**Student:** You want to describe $^{87}$Rb atoms in a double well by symmetric wave functions. But an atom is built from protons, neutrons and electrons, which are all fermions. Why symmetric?

**Lecturer:** Count the constituents. A neutral atom of this isotope has 87 nucleons and 37 electrons, so 124 fermions. Exchanging two whole atoms exchanges that many pairs of fermions, and each pair contributes a factor $-1$. The number is even, so the total sign is $+1$. I take all atoms to be in the same internal state, so that the orbital of the centre of mass is the remaining one-particle label. The orbital wave function is then symmetric.

**Student:** Fine. What else do you assume?

**Lecturer:** These are the premises and conventions.

- One atom has a separable Hilbert space $\mathfrak h$ with an orthonormal basis $e_1,e_2,\dots$, finite or countable. The inner product $\langle f,g\rangle$ is linear in $g$ and antilinear in $f$.
- $N$ atoms with labelled slots live in $\mathfrak h^{\otimes N}$. For a permutation $\sigma$ of $N$ slots, the unitary operator $P_\sigma$ moves the factor in slot $k$ to slot $\sigma(k)$.
- The symmetriser is
$$S_N=\frac1{N!}\sum_\sigma P_\sigma ,\qquad S_0=1 .$$
- The physical space $\mathcal F_N$ consists of the vectors with $P_\sigma\Psi=\Psi$ for every $\sigma$. For $N=0$ it is $\mathbb C$, with unit vector $|0\rangle$.
- Operators act on vectors with components in finitely many of the sectors $\mathcal F_N$.

**Student:** Is $S_N$ really a projector onto $\mathcal F_N$, or is that a hope?

**Lecturer:** Multiplying all permutations by a fixed $\tau$ reorders the sum, so
$$P_\tau S_N=S_NP_\tau=S_N. \tag{1}$$
Averaging (1) over $\tau$ gives $S_N^2=S_N$. Since $P_\sigma^\dagger=P_{\sigma^{-1}}$, and the inverses run through the same group, $S_N^\dagger=S_N$. By (1) every $S_N\Psi$ lies in $\mathcal F_N$, and a vector already in $\mathcal F_N$ is unchanged by $S_N$. So $S_N$ is the orthogonal projector onto $\mathcal F_N$.

### Adding an atom

**Lecturer:** For $f\in\mathfrak h$ and $\Psi\in\mathcal F_N$, define
$$a^\dagger(f)\Psi=\sqrt{N+1}\;S_{N+1}(f\otimes\Psi). \tag{2}$$

**Student:** You put the new atom into slot one. That labels it.

**Lecturer:** The vector $f\otimes\Psi$ does, but the symmetriser removes the label. By (1), $S_{N+1}P_\sigma(f\otimes\Psi)=S_{N+1}(f\otimes\Psi)$, so inserting $f$ into any other slot gives the same result.

**Student:** And the factor $\sqrt{N+1}$? It looks chosen to make the answer come out.

**Lecturer:** Take it as a definition for now. Once we have the commutators, I'll show that they force it. We also need a bound: a projector does not increase norms, so
$$\|a^\dagger(f)\Psi\|\le\sqrt{N+1}\,\|f\|\,\|\Psi\|. \tag{3}$$
Thus $a^\dagger(f)$ is bounded on each sector and has a bounded adjoint from $\mathcal F_{N+1}$ back to $\mathcal F_N$. I call that adjoint $a(f)$, and set $a(f)|0\rangle=0$.

### Removing an atom

**Student:** An adjoint is abstract. Which atom does it remove?

**Lecturer:** Let $c_f$ contract the first slot with $f$:
$$c_f(g_1\otimes g_2\otimes\cdots)=\langle f,g_1\rangle\,g_2\otimes\cdots .$$
For $\Phi\in\mathcal F_{N+1}$ and $\Psi\in\mathcal F_N$,
$$\langle\Phi,a^\dagger(f)\Psi\rangle=\sqrt{N+1}\,\langle S_{N+1}\Phi,f\otimes\Psi\rangle=\sqrt{N+1}\,\langle\Phi,f\otimes\Psi\rangle=\sqrt{N+1}\,\langle c_f\Phi,\Psi\rangle .$$
The first equality uses $S_{N+1}^\dagger=S_{N+1}$, the second $S_{N+1}\Phi=\Phi$, and the third the definition of $c_f$. Permuting the remaining slots leaves $\Phi$ unchanged, so $c_f\Phi$ is symmetric. Hence
$$a(f)\Phi=\sqrt{N+1}\;c_f\Phi,\qquad \Phi\in\mathcal F_{N+1}. \tag{4}$$
The contraction names slot one, but $\Phi$ is symmetric, so contracting any other slot gives the same vector. No particular atom has been singled out.

### Occupation states

**Student:** Where do occupation numbers enter? So far you have slots and orbitals.

**Lecturer:** Take occupation numbers $n=(n_1,n_2,\dots)$ with $\sum_i n_i=N$. Let $E_n$ be the ordered product containing $n_1$ factors $e_1$, then $n_2$ factors $e_2$, and so on. Define
$$|n\rangle=\sqrt{\frac{N!}{\prod_i n_i!}}\;S_NE_n. \tag{5}$$

**Student:** Why not divide the sum over permutations by $\sqrt{N!}$ and be done?

**Lecturer:** Because permutations that exchange equal orbitals repeat the same product. Since $S_N$ is a projector,
$$\|S_NE_n\|^2=\langle E_n,S_NE_n\rangle=\frac1{N!}\sum_\sigma\langle E_n,P_\sigma E_n\rangle=\frac{\prod_i n_i!}{N!}.$$
A term equals 1 if $\sigma$ permutes slots among equal orbitals, and 0 otherwise. There are $\prod_i n_i!$ permutations of the first kind. So (5) has norm 1. With your factor, the squared norm would be $\prod_i n_i!$.

If $n\ne m$, no permutation turns $E_m$ into $E_n$, and the same calculation gives $\langle n|m\rangle=0$.

**Student:** Orthonormal, yes. But do these states span $\mathcal F_N$?

**Lecturer:** Products of basis vectors span a dense subspace of $\mathfrak h^{\otimes N}$. The projector $S_N$ is continuous and maps that space onto $\mathcal F_N$, so the symmetrised products span a dense subspace of $\mathcal F_N$. By (1), a symmetrised product depends on its factors through their occupation numbers. It is therefore a multiple of some $|n\rangle$, and the $|n\rangle$ form an orthonormal basis.

### The square roots

**Lecturer:** Write $a_i^\dagger=a^\dagger(e_i)$, $a_i=a(e_i)$, and let $n\pm1_i$ denote $n$ with $n_i$ changed by $\pm1$. Insert (5) into (2):
$$a_i^\dagger|n\rangle=\sqrt{N+1}\,\sqrt{\frac{N!}{\prod_jn_j!}}\;S_{N+1}\bigl(e_i\otimes S_NE_n\bigr).$$

**Student:** Now there is a symmetriser inside a symmetriser.

**Lecturer:** The inner one can be dropped. Each permutation of the last $N$ slots is also a permutation of all $N+1$ slots, so (1) gives
$$S_{N+1}(e_i\otimes P_\sigma E_n)=S_{N+1}(e_i\otimes E_n),$$
and averaging over $\sigma$ preserves the right-hand side. Next, $e_i\otimes E_n$ is a permutation of $E_{n+1_i}$, so (1) replaces one by the other:
$$a_i^\dagger|n\rangle=\sqrt{\frac{(N+1)!}{\prod_jn_j!}}\;S_{N+1}E_{n+1_i}.$$
In the normalised state $|n+1_i\rangle$, the denominator under the root is $(n_i+1)\prod_jn_j!$. Comparing the two prefactors gives
$$\boxed{a_i^\dagger|n\rangle=\sqrt{n_i+1}\;|n+1_i\rangle} \tag{6}$$

**Student:** Show me a case I can check by hand.

**Lecturer:** Use two orbitals, $e_L$ and $e_R$, and start with one atom on the left. Then
$$a_L^\dagger|1,0\rangle=\sqrt2\,S_2(e_L\otimes e_L)=\sqrt2\,e_L\otimes e_L=\sqrt2\,|2,0\rangle,$$
$$a_R^\dagger|1,0\rangle=\sqrt2\,S_2(e_R\otimes e_L)=\frac{e_R\otimes e_L+e_L\otimes e_R}{\sqrt2}=|1,1\rangle .$$
The definition has the same factor $\sqrt2$ in both lines. In the second line, symmetrisation shortens the vector and cancels it. In the first, the vector is already symmetric and the factor survives.

**Student:** And annihilation?

**Lecturer:** Take matrix elements of the adjoint. The square roots are real, so
$$\langle m|a_i|n\rangle=\overline{\langle n|a_i^\dagger|m\rangle}=\sqrt{m_i+1}\;\delta_{n,\,m+1_i}.$$
A nonzero element requires $m=n-1_i$, and then $m_i+1=n_i$. Therefore
$$\boxed{a_i|n\rangle=\sqrt{n_i}\;|n-1_i\rangle} \tag{7}$$
with zero on the right if $n_i=0$.

### The commutators

**Student:** I expect operators for different orbitals to commute. For the same orbital, adding and then removing an atom should return the original state, whichever comes first.

**Lecturer:** The state returns, but with different factors. From (6) and (7),
$$a_ia_i^\dagger|n\rangle=(n_i+1)|n\rangle,\qquad a_i^\dagger a_i|n\rangle=n_i|n\rangle .$$
Their difference is $|n\rangle$. For $i\ne j$, changing one occupation number leaves the other unchanged, so
$$a_ia_j^\dagger|n\rangle=\sqrt{n_i(n_j+1)}\;|n-1_i+1_j\rangle=a_j^\dagger a_i|n\rangle,$$
$$a_ia_j|n\rangle=\sqrt{n_in_j}\;|n-1_i-1_j\rangle=a_ja_i|n\rangle .$$
If an orbital to be emptied has no atom, both orders give zero. For $i=j$ the commutator $[a_i,a_j]$ vanishes identically. Hence
$$\boxed{[a_i,a_j^\dagger]=\delta_{ij},\qquad [a_i,a_j]=0,\qquad [a_i^\dagger,a_j^\dagger]=0} \tag{8}$$
The last relation is the adjoint of the second.

**Student:** You checked basis vectors. A general state is a superposition, possibly an infinite one.

**Lecturer:** Linearity covers finite superpositions. By (3), every operator product in (8) is bounded on a fixed sector, so continuity extends the identities to all of $\mathcal F_N$. Finite sums over sectors then cover the whole domain we chose.

**Student:** What if I use orbitals that overlap? Does the Kronecker delta survive?

**Lecturer:** It becomes the overlap. Definition (2) is linear in $f$, and its adjoint is antilinear, so
$$a^\dagger(g)=\sum_j\langle e_j,g\rangle a_j^\dagger,\qquad a(f)=\sum_i\overline{\langle e_i,f\rangle}\,a_i .$$
Bound (3) makes these sums converge on each sector. Relation (8) then gives
$$[a(f),a^\dagger(g)]=\sum_i\overline{\langle e_i,f\rangle}\,\langle e_i,g\rangle=\langle f,g\rangle. \tag{9}$$
So the delta belongs to orthonormal orbitals.

### Why the prefactor is forced

**Student:** You still owe me the $\sqrt{N+1}$.

**Lecturer:** Replace it by any positive numbers $\kappa_N$, and write $r_N=\kappa_N/\sqrt{N+1}$. The new creation operator $b_i^\dagger$ equals $r_Na_i^\dagger$ on $\mathcal F_N$, and its adjoint $b_i$ equals $r_{N-1}a_i$ there. Thus
$$[b_i,b_i^\dagger]|n\rangle=\bigl[r_N^2(n_i+1)-r_{N-1}^2n_i\bigr]|n\rangle,$$
where the second term is absent for $N=0$. Demand that the bracket equal 1. The vacuum gives $r_0=1$. If $r_{N-1}=1$, the condition becomes $r_N^2(n_i+1)=n_i+1$, so $r_N=1$. By induction, $\kappa_N=\sqrt{N+1}$ in every sector.

### Building every state from the vacuum

**Student:** Can I now forget the symmetriser?

**Lecturer:** Yes, once the occupation states are written in terms of the ladder operators. Apply $a_i^\dagger$ to the vacuum $n_i$ times. Formula (6) supplies the factors $\sqrt1,\sqrt2,\dots,\sqrt{n_i}$, whose product is $\sqrt{n_i!}$. Filling another orbital leaves these factors unchanged, so
$$\boxed{|n\rangle=\prod_i\frac{(a_i^\dagger)^{n_i}}{\sqrt{n_i!}}\,|0\rangle} \tag{10}$$
Finitely many $n_i$ are nonzero because their sum is $N$. The order of the factors does not matter, by (8).

### Tunnelling in the double well

**Student:** Then give me a number. What does the square root do to atoms in the trap?

**Lecturer:** First we translate a one-atom operator. Let $A_k$ denote $A=|f\rangle\langle g|$ acting on slot $k$. For $\Psi\in\mathcal F_N$ with $N\ge1$, equations (4) and (2) give
$$a^\dagger(f)a(g)\Psi=\sqrt N\,S_N\bigl(f\otimes\sqrt N\,c_g\Psi\bigr)=N\,S_NA_1\Psi=\sum_{k=1}^NA_k\Psi. \tag{11}$$
For the last step, $P_\sigma A_1\Psi=A_{\sigma(1)}P_\sigma\Psi=A_{\sigma(1)}\Psi$, and averaging over $\sigma$ selects each slot with weight $1/N$.

Now take a model with one orbital per well, $e_L$ and $e_R$, orthonormal and of equal energy. The atoms do not interact. Equal orbital energies add the same constant to every state with fixed $N$, so I set them to zero. With a tunnelling energy $J>0$, the one-atom Hamiltonian is $-J(|e_L\rangle\langle e_R|+|e_R\rangle\langle e_L|)$. By (11), the many-atom Hamiltonian is
$$H=-J\,(a_L^\dagger a_R+a_R^\dagger a_L).$$
From (6) and (7), the element that moves one atom to the left is
$$\langle n_L+1,n_R-1|H|n_L,n_R\rangle=-J\sqrt{(n_L+1)\,n_R}. \tag{12}$$

**Student:** That is an energy. I want a probability.

**Lecturer:** Expand $e^{-iHt/\hbar}$ and put $\theta=Jt/\hbar$. The first-order amplitude for this transfer is $i\theta\sqrt{(n_L+1)n_R}$. The second-order term changes $n_L$ by 0 or $\pm2$, so it does not contribute to this final state. Therefore
$$p_{\leftarrow}=\theta^2(n_L+1)\,n_R+O(\theta^4). \tag{13}$$

Start with $n_L=$ 6 and $n_R=$ 4, and let the atoms tunnel for 0.5 ms. The tunnelling frequency $J/h=$ 5 Hz is an assumed model parameter. Then:

| Quantity | Value |
|---|---|
| $\theta$ | 0.0157 |
| $(n_L+1)n_R$ | 28 |
| magnitude of (12) divided by $h$ | 26.5 Hz |
| $p_{\leftarrow}$, leading term of (13) | 0.00691 |
| $p_{\leftarrow}$, full matrix exponential | 0.00686 |

The last two values agree within 1 percent. With the same $n_R$ and an empty left well, the leading term would be 9.87 × 10⁻⁴. The atoms already on the left multiply it by $n_L+1=$ 7.

The tunnelling time $t$ is varied in the plot of $p_{\leftarrow}$, with $n_L=$ 6, $n_R=$ 4 and $J/h=$ 5 Hz held fixed. At short times the leading term of (13) follows the full matrix exponential; at longer times it rises above it and overestimates the transfer.

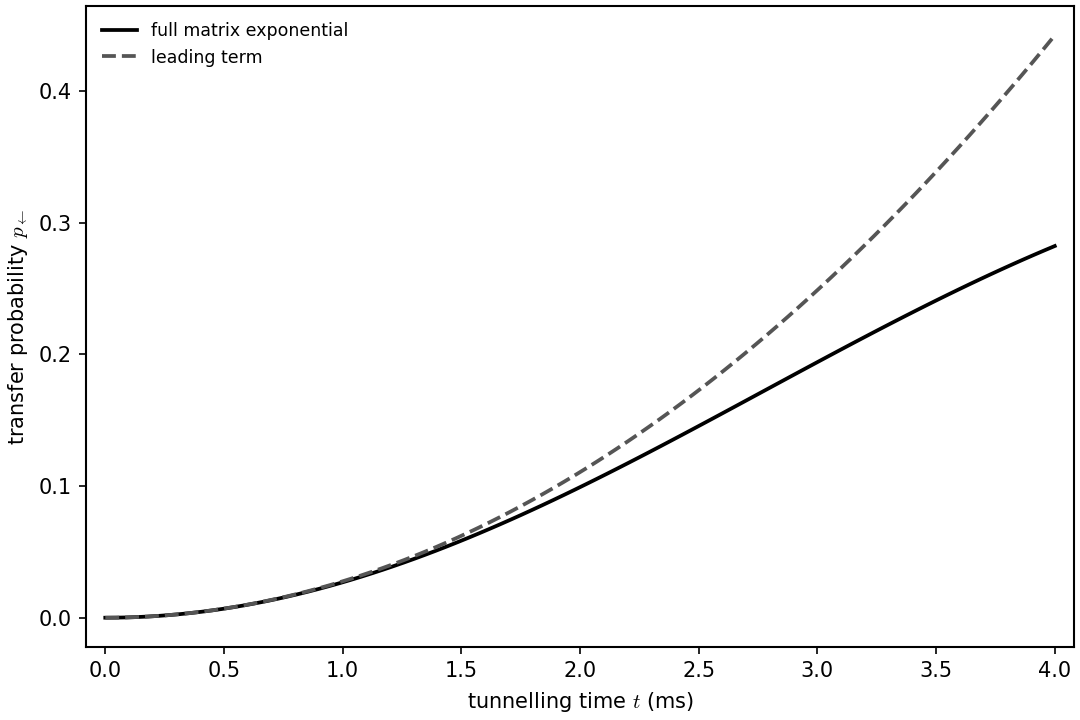

**Student:** So the atoms pile up in the fuller well?

**Lecturer:** Compute the reverse transfer before deciding. Exchanging L and R in (13) gives $p_{\rightarrow}=\theta^2(n_R+1)n_L+O(\theta^4)$. Transfers of two or more atoms have probabilities of order $\theta^4$ or higher. The mean change on the left is thus
$$\langle n_L\rangle_t-n_L=\theta^2\bigl[(n_L+1)n_R-(n_R+1)n_L\bigr]+O(\theta^4)=\theta^2(n_R-n_L)+O(\theta^4).$$
The product $n_Ln_R$ cancels. Here the leading change is −4.93 × 10⁻⁴ atoms: the fuller left well loses atoms on average. The square roots in (6) and (7) enhance the transfers in both directions, while the leading mean flow is set by the difference in occupation.